\section*{Premises and conventions}

By Rayleigh scattering I mean all the scattering that leaves the electronic and vibrational state of a molecule unchanged. It consists of an unshifted part, the Cabannes line, and of the rotational Raman lines on either side of it, the rotational wings. I use SI units and write $\lambda$ for the vacuum wavelength, $\tilde\nu=1/\lambda$ for the wavenumber and $k=2\pi\tilde\nu$. I express the polarizability tensor $\boldsymbol\alpha$ as a volume, so that a field $\mathbf E$ induces the dipole moment $\mathbf d=4\pi\varepsilon_0\,\boldsymbol\alpha\mathbf E$. My premises are the following.

\begin{enumerate}
\item The molecule is small compared with $\lambda$, and its response to the light is that of a linear electric dipole.
\item The molecule is in a nondegenerate electronic ground state and in its vibrational ground state, and the light is far from every resonance. Placzek's polarizability theory then applies: $\boldsymbol\alpha$, taken at the incident frequency and averaged over the vibration, is a real symmetric tensor fixed in the molecular frame. I take it to be the same in all rotational states.
\item The rotational shifts are small compared with $\tilde\nu$, and I set the scattered wavenumber equal to the incident one in the radiation factor $k^4$.
\item The gas is ideal and in thermal equilibrium, with no aligning field. The molecules rotate freely and their positions are independent.
\item The gas is dilute: the number density $N$ times the polarizability volume is much less than 1, and I calculate the scattering by each molecule as if it were in vacuum.
\end{enumerate}

The waves from two molecules at $\mathbf r_1$ and $\mathbf r_2$ interfere with the phase factor $\exp[i\mathbf K\cdot(\mathbf r_1-\mathbf r_2)]$, where $\mathbf K$ is the scattering vector. For independent positions in a sample large compared with $1/|\mathbf K|$ this factor averages to zero, so away from the forward direction I add the intensities of single molecules.

\section*{Scattering by one molecule}

Let the incident field have amplitude $E_0$ and real unit polarization vector $\mathbf e$. At a distance $r$ in the direction $\hat{\mathbf r}$, the far field of the induced dipole is
\begin{equation}
\mathbf E_{\rm s}=\frac{k^2}{4\pi\varepsilon_0}\,\frac{e^{ikr}}{r}\,(\hat{\mathbf r}\times\mathbf d)\times\hat{\mathbf r}.
\end{equation}
An analyser passing the real unit polarization $\mathbf e'$, perpendicular to $\hat{\mathbf r}$, selects the amplitude $k^2E_0\,(\mathbf e'\cdot\boldsymbol\alpha\mathbf e)/r$. The differential cross section is the power per solid angle divided by the incident irradiance, so for a fixed orientation
\begin{equation}
\frac{d\sigma}{d\Omega}=\frac{r^2|\mathbf e'\cdot\mathbf E_{\rm s}|^2}{|E_0|^2}=k^4A^2,
\qquad A=\mathbf e'\cdot\boldsymbol\alpha\mathbf e .
\end{equation}

For a rotating molecule $A$ is a function of the orientation. By premises 2 and 3, a transition from the rotational state $|i\rangle$ to $|f\rangle$ has the cross section $k^4|\langle f|A|i\rangle|^2$. I weight the initial states with their thermal populations $w_i$ and sum over the final states, which form a complete set:
\begin{equation}
\frac{d\sigma}{d\Omega}=k^4\sum_i w_i\sum_f|\langle f|A|i\rangle|^2
=k^4\sum_i w_i\langle i|A^2|i\rangle=k^4\langle A^2\rangle .
\label{eq:closure}
\end{equation}
The thermal ensemble is invariant under rotations, so the last bracket is an average over uniformly distributed orientations. This average therefore contains the Cabannes line and the wings together, and it is independent of temperature.

\section*{The orientational average}

I split the tensor into its mean $a$ and a traceless part $\boldsymbol\beta$, and define the anisotropy $\gamma$ by
\begin{equation}
\boldsymbol\alpha=a\mathbf 1+\boldsymbol\beta,\qquad
a=\tfrac13\,{\rm tr}\,\boldsymbol\alpha,\qquad
\gamma^2=\tfrac32\,{\rm tr}\,\boldsymbol\beta^2 .
\end{equation}
In terms of the principal values, $\gamma^2=\tfrac12[(\alpha_1-\alpha_2)^2+(\alpha_2-\alpha_3)^2+(\alpha_3-\alpha_1)^2]$. With $\mu=\mathbf e'\cdot\mathbf e$ the amplitude becomes
\begin{equation}
A=a\mu+f,\qquad f=\mathbf e'\cdot\boldsymbol\beta\mathbf e .
\label{eq:split}
\end{equation}
The average of $\boldsymbol\beta$ is both isotropic and traceless, hence zero, and the cross term in $\langle A^2\rangle$ vanishes.

An isotropic tensor of fourth rank is a combination of the three products of two Kronecker deltas. Since $\beta_{ij}=\beta_{ji}$, two of the three coefficients are equal:
\begin{equation}
\langle\beta_{ij}\beta_{lm}\rangle=C_1\,\delta_{ij}\delta_{lm}+C_2\,(\delta_{il}\delta_{jm}+\delta_{im}\delta_{jl}).
\end{equation}
Contracting $i$ with $j$ gives $3C_1+2C_2=0$, because the trace of $\boldsymbol\beta$ is zero. Contracting $i$ with $l$ and $j$ with $m$ gives $3C_1+12C_2={\rm tr}\,\boldsymbol\beta^2=2\gamma^2/3$. Hence $C_2=\gamma^2/15$ and $C_1=-2\gamma^2/45$. Multiplying by $e'_ie_je'_le_m$ and summing, I find
\begin{equation}
\langle f^2\rangle=C_1\mu^2+C_2(1+\mu^2)=\frac{3+\mu^2}{45}\,\gamma^2 .
\label{eq:f2}
\end{equation}
Equation~\eqref{eq:closure} now reads
\begin{equation}
\frac{d\sigma}{d\Omega}=\frac{k^4}{45}\left[45a^2\mu^2+(3+\mu^2)\gamma^2\right].
\label{eq:master}
\end{equation}

\section*{Total cross section and King factor}

Let $\chi$ be the angle between $\mathbf e$ and $\hat{\mathbf r}$. Two orthogonal analyser directions and $\hat{\mathbf r}$ form an orthonormal basis, so the two values of $\mu^2$ add up to $1-\cos^2\chi=\sin^2\chi$. Without an analyser, therefore,
\begin{equation}
\frac{d\sigma}{d\Omega}=\frac{k^4}{45}\left[45a^2\sin^2\chi+(6+\sin^2\chi)\gamma^2\right].
\end{equation}
The integral of $\sin^2\chi$ over all directions is $8\pi/3$, and that of the constant 6 is $24\pi=9\,(8\pi/3)$. The coefficient of $\gamma^2$ in the bracket thus integrates to $10\,(8\pi/3)$, and
\begin{equation}
\sigma=\frac{8\pi}{3}k^4\left(a^2+\frac29\gamma^2\right)
=\frac{128\pi^5}{3}\,\tilde\nu^4a^2F_{\rm K},
\qquad
F_{\rm K}=1+\frac{2\gamma^2}{9a^2}.
\label{eq:sigma}
\end{equation}
The King factor $F_{\rm K}$ is the ratio of the cross section to that of an isotropic molecule with the same mean polarizability. Since $\sigma$ does not depend on $\mathbf e$, it also holds for natural light, which I treat as an incoherent mixture of two orthogonal polarizations of equal intensity.

\section*{The King factor from the depolarization ratio}

I send the beam along $X$ and observe at a right angle, along $Y$, so that $Z$ is normal to the scattering plane. I define a depolarization ratio as the scattered intensity polarized along $X$ divided by that polarized along $Z$, and I call the bracket in Eq.~\eqref{eq:master} the strength.

For incident polarization along $Z$, the $Z$ analyser has $\mu=1$ and receives the strength $45a^2+4\gamma^2$, while the $X$ analyser has $\mu=0$ and receives $3\gamma^2$. The summed strength and the ratio for this linearly polarized light are
\begin{equation}
S=45a^2+7\gamma^2,\qquad \rho_\ell=\frac{3\gamma^2}{45a^2+4\gamma^2}.
\label{eq:linear}
\end{equation}
For incident polarization along $Y$, both analysers have $\mu=0$ and each receives $3\gamma^2$. Natural light weights the two incident polarizations equally, which gives
\begin{equation}
\rho_n=\frac{3\gamma^2+3\gamma^2}{(45a^2+4\gamma^2)+3\gamma^2}=\frac{6\gamma^2}{45a^2+7\gamma^2}.
\label{eq:natural}
\end{equation}
Solving for the anisotropy, I get $\gamma^2/a^2=45\rho_n/(6-7\rho_n)$, and so
\begin{equation}
F_{\rm K}=1+\frac{10\rho_n}{6-7\rho_n}=\frac{6+3\rho_n}{6-7\rho_n}.
\label{eq:king}
\end{equation}
Because Eq.~\eqref{eq:closure} sums over all final rotational states, the ratio $\rho_n$ in this formula is the one for natural light with the wings included in the detected band.

\section*{The mean polarizability from the refractive index}

The average of $\boldsymbol\alpha$ over orientations is $a\mathbf 1$, so the polarization of the gas is $\mathbf P=4\pi\varepsilon_0Na\,\mathbf E_{\rm loc}$. For the field at a molecule in this isotropic medium I adopt the Lorentz field $\mathbf E_{\rm loc}=\mathbf E+\mathbf P/(3\varepsilon_0)$. In a nonmagnetic gas of refractive index $n$ one also has $\mathbf P=\varepsilon_0(n^2-1)\mathbf E$, whence $\mathbf E_{\rm loc}=(n^2+2)\mathbf E/3$. Equating the two expressions for $\mathbf P$ gives the Lorentz--Lorenz relation,
\begin{equation}
\frac{n^2-1}{n^2+2}=\frac{4\pi}{3}Na .
\label{eq:LL}
\end{equation}
I solve it for $a$ and substitute in Eq.~\eqref{eq:sigma}. The numerical factor is $(128\pi^5/3)\cdot 9/(16\pi^2)=24\pi^3$, and the result is
\begin{equation}
\boxed{\;\sigma=\frac{24\pi^3\tilde\nu^4}{N^2}\left(\frac{n^2-1}{n^2+2}\right)^2F_{\rm K}\;}
\label{eq:result}
\end{equation}
Here $n$ and $N$ must refer to the same state of the gas. By Eq.~\eqref{eq:LL} the density then cancels, and $\sigma$ is a property of one molecule at the given wavenumber.

\section*{Cabannes line and wings of a linear molecule}

I now take a rigid linear rotor with no electronic angular momentum and with its axis along the unit vector $\mathbf u$. Its states are the spherical harmonics $Y_{JM}(\mathbf u)$, with energies $hcBJ(J+1)$, where $B$ is the rotational constant as a wavenumber. With principal polarizabilities $\alpha_\parallel$ and $\alpha_\perp$,
\begin{equation}
a=\tfrac13(\alpha_\parallel+2\alpha_\perp),\qquad
\gamma=\alpha_\parallel-\alpha_\perp,\qquad
\boldsymbol\beta=\gamma\left(\mathbf u\mathbf u-\tfrac13\mathbf 1\right).
\label{eq:rotor}
\end{equation}
The term $a\mu$ of Eq.~\eqref{eq:split} does not depend on $\mathbf u$, so it is diagonal in $J$ and $M$ and belongs wholly to the Cabannes line. Its interference with $f$ is proportional to $\sum_M\langle JM|f|JM\rangle$. The addition theorem gives $\sum_M|Y_{JM}|^2=(2J+1)/4\pi$, so this sum equals $(2J+1)\langle f\rangle=0$.

The function $f$ is a traceless quadratic form in $\mathbf u$ and therefore a combination of harmonics of rank 2:
\begin{equation}
f=\sum_\kappa f_\kappa Y_{2\kappa}(\mathbf u),\qquad
\langle f^2\rangle=\frac{1}{4\pi}\sum_\kappa|f_\kappa|^2 .
\end{equation}
Its matrix elements follow from Gaunt's integral, written with Wigner $3j$ symbols:
\begin{equation}
\langle J'M'|Y_{2\kappa}|JM\rangle=(-1)^{M'}\sqrt{\frac{5(2J+1)(2J'+1)}{4\pi}}
\begin{pmatrix}J'&2&J\\0&0&0\end{pmatrix}
\begin{pmatrix}J'&2&J\\-M'&\kappa&M\end{pmatrix}.
\end{equation}
By the orthogonality of the $3j$ symbols, the product of the last symbol for $\kappa$ with that for $\kappa'$, summed over $M$ and $M'$, is $\delta_{\kappa\kappa'}/5$. Averaging over the initial sublevels and summing over the final ones, I obtain
\begin{equation}
\frac{1}{2J+1}\sum_{M,M'}|\langle J'M'|f|JM\rangle|^2=b_{JJ'}\langle f^2\rangle,
\qquad
b_{JJ'}=(2J'+1)\begin{pmatrix}J'&2&J\\0&0&0\end{pmatrix}^2 .
\label{eq:share}
\end{equation}
Each rotational line thus receives a share $b_{JJ'}$, its Placzek--Teller coefficient, of the anisotropic scattering in Eq.~\eqref{eq:f2}, and that share is independent of the polarizations.

The squared $3j$ symbol equals $\tfrac12\int_{-1}^1P_{J'}P_2P_J\,dt$, where the $P_J(t)$ are Legendre polynomials. Hence $b_{JJ'}$ is the coefficient of $P_{J'}$ in the expansion of $P_2P_J$. Applying the recurrence $(2J+1)\,tP_J=(J+1)P_{J+1}+JP_{J-1}$ twice gives
\begin{equation}
\begin{split}
t^2P_J={}&\frac{(J+1)(J+2)}{(2J+1)(2J+3)}P_{J+2}+\frac{J(J-1)}{(2J-1)(2J+1)}P_{J-2}\\
&+\frac{1}{2J+1}\left[\frac{(J+1)^2}{2J+3}+\frac{J^2}{2J-1}\right]P_J .
\end{split}
\end{equation}
With $P_2=(3t^2-1)/2$ I read off three coefficients, all others being zero:
\begin{align}
b_{J,J+2}&=\frac{3(J+1)(J+2)}{2(2J+1)(2J+3)},\qquad
b_{J,J-2}=\frac{3J(J-1)}{2(2J-1)(2J+1)},\\
b_{JJ}&=\frac{J(J+1)}{(2J-1)(2J+3)}=\frac14+\frac{3}{4(2J-1)(2J+3)} .
\label{eq:bJJ}
\end{align}
They add up to 1, as follows from setting $t=1$ in the expansion, in agreement with the closure used in Eq.~\eqref{eq:closure}. The transitions to $J+2$ are shifted by $-B(4J+6)$ and form the Stokes wing; those to $J-2$ are shifted by $+B(4J-2)$ and form the anti-Stokes wing. The transitions with $J'=J$ are unshifted.

The fraction of the anisotropic scattering that stays in the Cabannes line is therefore
\begin{equation}
q=\frac{\sum_J W_J\,b_{JJ}}{\sum_J W_J},\qquad
W_J=g_J\,(2J+1)\exp\left[-\frac{hcBJ(J+1)}{k_{\rm B}T}\right],
\label{eq:q}
\end{equation}
where $g_J$ is the nuclear spin weight and $T$ the temperature. Every formula for the Cabannes line follows from Eq.~\eqref{eq:master} by replacing $\gamma^2$ with $q\gamma^2$, and the wings carry the remainder $(1-q)\gamma^2$.

At high $J$, Eq.~\eqref{eq:bJJ} gives $b_{JJ}\to1/4$, while each wing coefficient tends to $3/8$. For $k_{\rm B}T\gg hcB$ the population lies at high $J$, and $q\to1/4$. I can obtain the same limit from a classical rotor, whose axis turns uniformly in the plane normal to the unit vector $\mathbf j$ along its angular momentum. The time average of $\mathbf u\mathbf u$ is $(\mathbf 1-\mathbf j\mathbf j)/2$, so the static part of $\boldsymbol\beta$ is $-(\gamma/2)(\mathbf j\mathbf j-\mathbf 1/3)$. This has the form of Eq.~\eqref{eq:rotor} with anisotropy $-\gamma/2$, and the unshifted light carries $\gamma^2/4$.

Putting $\gamma^2/4$ for $\gamma^2$ in Eq.~\eqref{eq:linear}, I find for the Cabannes line at high $J$, observed at a right angle with the incident light polarized normal to the scattering plane,
\begin{equation}
\boxed{\;S^{\rm C}=45a^2+\frac74\gamma^2,\qquad
\rho_\ell^{\rm C}=\frac{3\gamma^2}{180a^2+4\gamma^2}\;}
\label{eq:cabannes}
\end{equation}
In the same geometry the wings have the strength $21\gamma^2/4$ and, having no isotropic part, the depolarization ratio $3/4$. The same replacement in Eqs.~\eqref{eq:natural} and \eqref{eq:sigma} gives the ratio for natural light and the factor that takes the place of $F_{\rm K}$ in the integrated Cabannes cross section:
\begin{equation}
\rho_n^{\rm C}=\frac{6\gamma^2}{180a^2+7\gamma^2},\qquad
F_{\rm C}=1+\frac{\gamma^2}{18a^2}=\frac{6+3\rho_n^{\rm C}}{6-7\rho_n^{\rm C}} .
\end{equation}
Thus $F_{\rm C}-1=(F_{\rm K}-1)/4$. Inserting the depolarization ratio of the Cabannes line into Eq.~\eqref{eq:king} would recover one quarter of the anisotropy correction to the total cross section.

\section*{Mixtures and optical depth}

For a mixture I denote the average over species, weighted by mole fraction, with a bar. Intensities add, so the strengths and depolarization ratios contain $\overline{a^2}$, $\overline{\gamma^2}$ and, for the Cabannes line, $\overline{q\gamma^2}$. Induced dipoles add in $\mathbf P$, so Eq.~\eqref{eq:LL} contains $\bar a$. The mean cross section $\bar\sigma$ is then given by Eq.~\eqref{eq:result} with $F_{\rm K}$ replaced by
\begin{equation}
F_{\rm mix}=\frac{\overline{a^2}+\tfrac29\overline{\gamma^2}}{\bar a^{\,2}}
=\frac{\overline{a^2}}{\bar a^{\,2}}\;\frac{6+3\rho_n}{6-7\rho_n}.
\label{eq:mix}
\end{equation}

I consider a vertical column of uniform composition, at rest under a constant gravitational acceleration $g$, and take Rayleigh scattering as the sole loss from the direct beam. A layer of thickness $dz$ removes the fraction $N\bar\sigma\,dz$ of the beam, so the column transmits $e^{-\tau}$, with the optical depth $\tau=\bar\sigma\int N\,dz$. Hydrostatic balance, $dp/dz=-N\bar mg$ with $\bar m$ the mean molecular mass, fixes the integral in terms of the ground pressure $p_0$:
\begin{equation}
\tau=\bar\sigma\int_0^\infty N\,dz=\frac{\bar\sigma\,p_0}{\bar m g}.
\label{eq:tau}
\end{equation}

\section*{A model of dry air at 400 nm}

I model dry air as a mixture of two linear species, 1 and 2. The masses in the table are given inputs. The other entries are assumed round parameters, with the polarizabilities referring to 400 nm, and I also assume equal spin weights $g_J$ for all $J$. The results below are those of this model.

\begin{center}
\begin{tabular}{lcc}
 & species 1 & species 2\\
\hline
mole fraction & 0.8 & 0.2\\
mass (amu) & 28 & 32\\
$a$ (\AA$^3$) & 1.8 & 1.6\\
$\gamma$ (\AA$^3$) & 0.7 & 1.1\\
$B$ (cm$^{-1}$) & 2.0 & 1.5
\end{tabular}
\end{center}

The column is isothermal at 300 K, with a ground pressure of 100 kPa and a gravitational acceleration of 9.8 m\,s$^{-2}$. At the ground the density is $N=p_0/k_{\rm B}T=$ 2.41 × 10¹⁹ cm$^{-3}$, and Eq.~\eqref{eq:LL} gives $n-1=$ 2.67 × 10⁻⁴.

The King factors of the two species are 1.0336 and 1.1050. The mixture has $\rho_n=$ 0.0264 with the wings included, and Eq.~\eqref{eq:mix} gives $F_{\rm mix}=$ 1.0475. From Eq.~\eqref{eq:result} the mean cross section is $\bar\sigma=$ 1.65 × 10⁻²⁶ cm$^2$.

For linearly polarized light the whole band has $\rho_\ell=$ 0.0134, whereas the high-$J$ formula \eqref{eq:cabannes} gives $\rho_\ell^{\rm C}=$ 0.00339 for the Cabannes line. The thermal sums of Eq.~\eqref{eq:q}, carried to $J=80$, give $q=$ 0.257 and 0.256 for the two species, and with these the Cabannes ratio is 0.00348. The wings then carry the fraction $\tfrac29\,\overline{(1-q)\gamma^2}\big/\big(\overline{a^2}+\tfrac29\overline{\gamma^2}\big)$ of the total cross section, which is 3.23 per cent.

The thermal sums of Eq.~\eqref{eq:q} fix the fraction $q$ of the anisotropic scattering that stays in the Cabannes line, and I plot it against temperature for the two species, with $B=$ 2.0 and 1.5 cm$^{-1}$ and equal spin weights. At the lowest temperatures nearly all the molecules are in $J=0$, for which $b_{00}=0$, so $q$ is close to zero. As the temperature rises, $q$ passes through a maximum and then approaches $1/4$ from above, lying close to that limit at the 300 K of the model column.

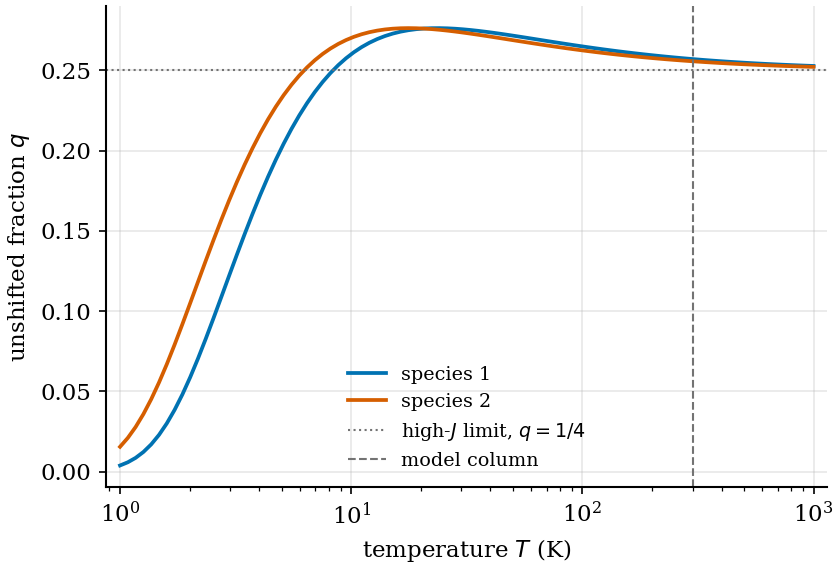

The column holds $p_0/\bar mg=$ 2.13 × 10²⁵ molecules per cm$^2$. By Eq.~\eqref{eq:tau} its vertical optical depth at 400 nm is $\tau=$ 0.353, of which the Cabannes line contributes 0.342 and the wings 0.011. The direct vertical beam reaches the ground with the fraction $e^{-\tau}=$ 0.702 of its initial irradiance.